## Concentric centres in a neutral but mismatched erase

Let $x$ run along the channel of a model charge-trap cell, with the stored charge uniform across the channel width. Electrons and holes are stored in equal number $N$ per unit width, with Gaussian profiles of standard deviations $s_e$ and $s_h<s_e$. The electron centre is the origin and the hole centre lies at $x=d$:

$$
n_e=\frac{N}{\sqrt{2\pi}\,s_e}\,e^{-x^2/2s_e^2},\qquad
n_h=\frac{N}{\sqrt{2\pi}\,s_h}\,e^{-(x-d)^2/2s_h^2}.
$$

The net sheet charge is $\rho=q(n_h-n_e)$, with $q>0$ the elementary charge. Its integral over $x$ vanishes for every $d$. The local threshold shift of the n-channel cell is taken as $\Delta V_T(x)=-\rho(x)/C$, with a uniform gate-to-charge capacitance $C$ per unit area.

### Where the assumption enters

The sign of $\rho$ is the sign of

$$
\ln\frac{n_h}{n_e}=\ln\frac{s_e}{s_h}+\frac{x^2}{2s_e^2}-\frac{(x-d)^2}{2s_h^2}.
$$

Concentric profiles have $d=0$. The term linear in $x$ is then absent, and the zeros lie symmetrically at $\pm x_0$, with

$$
x_0^2=\frac{2s_e^2s_h^2\ln(s_e/s_h)}{s_e^2-s_h^2}.
$$

Because $s_h<s_e$, the coefficient of $x^2$ is negative. The net charge is therefore positive between the zeros and negative outside them. The threshold is lowered in the middle and raised on the flanks, although the total charge is zero.

### The first correction

For $d\neq0$, setting the logarithm to zero gives

$$
(s_e^2-s_h^2)\,x^2-2s_e^2d\,x+s_e^2d^2-2s_e^2s_h^2\ln\frac{s_e}{s_h}=0,
$$

whose roots are

$$
x_\pm=\frac{s_e^2\,d}{s_e^2-s_h^2}\pm\sqrt{x_0^2+\frac{s_e^2s_h^2d^2}{(s_e^2-s_h^2)^2}}.
$$

The square root contains $d$ only through $d^2$, so to first order

$$
x_\pm=\pm x_0+\frac{s_e^2}{s_e^2-s_h^2}\,d+O(d^2).
$$

Both zeros move in the direction of the hole offset, and by more than the offset itself, since the factor exceeds one. Their separation changes first at order $d^2$.

The threshold at the former zeros changes too. There $n_h=n_e$ held at $d=0$, so

$$
\frac{\rho(\pm x_0)}{q\,n_e(x_0)}=\exp\!\left(\pm\frac{x_0d}{s_h^2}-\frac{d^2}{2s_h^2}\right)-1
=\pm\frac{x_0d}{s_h^2}+O(d^2).
$$

### Size after the hole erase

Take $s_e=$ 25 nm, $s_h=$ 15 nm and an assumed offset $d=$ 5 nm. The concentric zeros lie at $\pm$19.0 nm.

The first-order displacement of both zeros is 7.8 nm, or 41 percent of $x_0$. It puts them at 26.8 nm and -11.1 nm, while the full roots are 27.3 nm and -11.7 nm.

At $x=+x_0$, where the concentric model restores the threshold, the full expression leaves a net positive charge equal to 44 percent of the local electron charge. The threshold there lies below its uncharged value by that fraction of the shift the electrons alone would cause. At $x=-x_0$ the net charge is negative, with magnitude 38 percent of the local electron charge, and the threshold lies above its uncharged value.

Both zero crossings of the net charge lie farther to the right with the hole offset than without it, which leaves the offset curve positive at $+x_0$ and negative at $-x_0$. The curves give $\rho$ in units of the peak electron charge $q\,n_e(0)$ for $d=0$ and $d=$ 5 nm, with $s_e=$ 25 nm and $s_h=$ 15 nm held fixed.

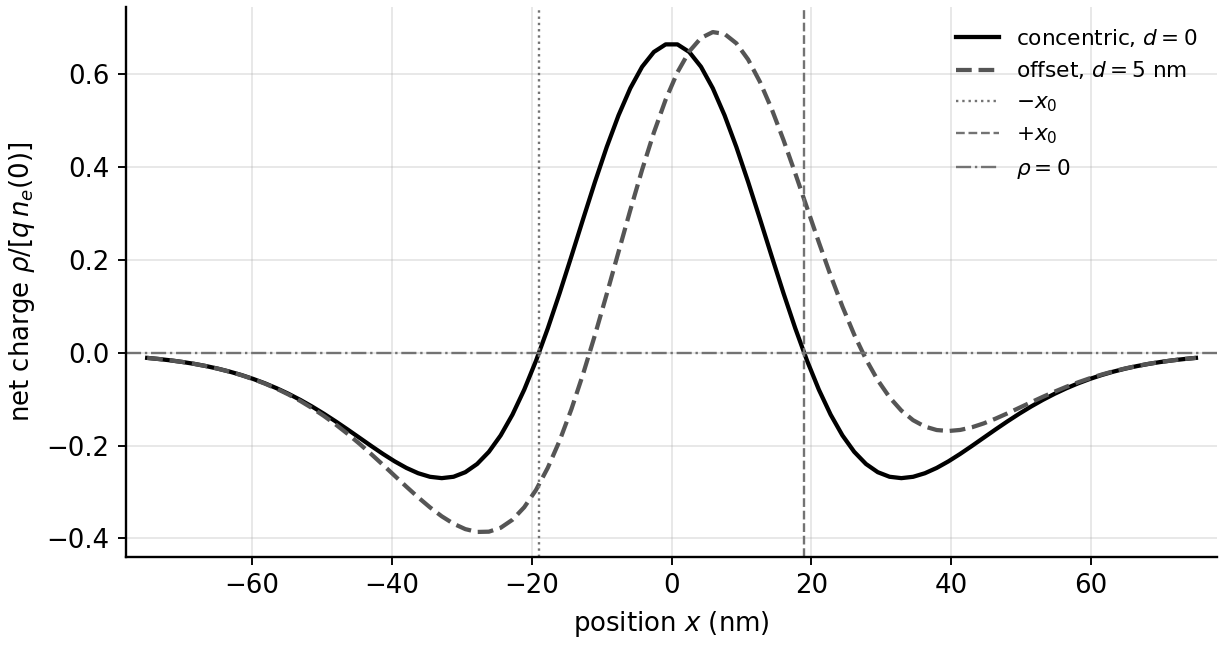

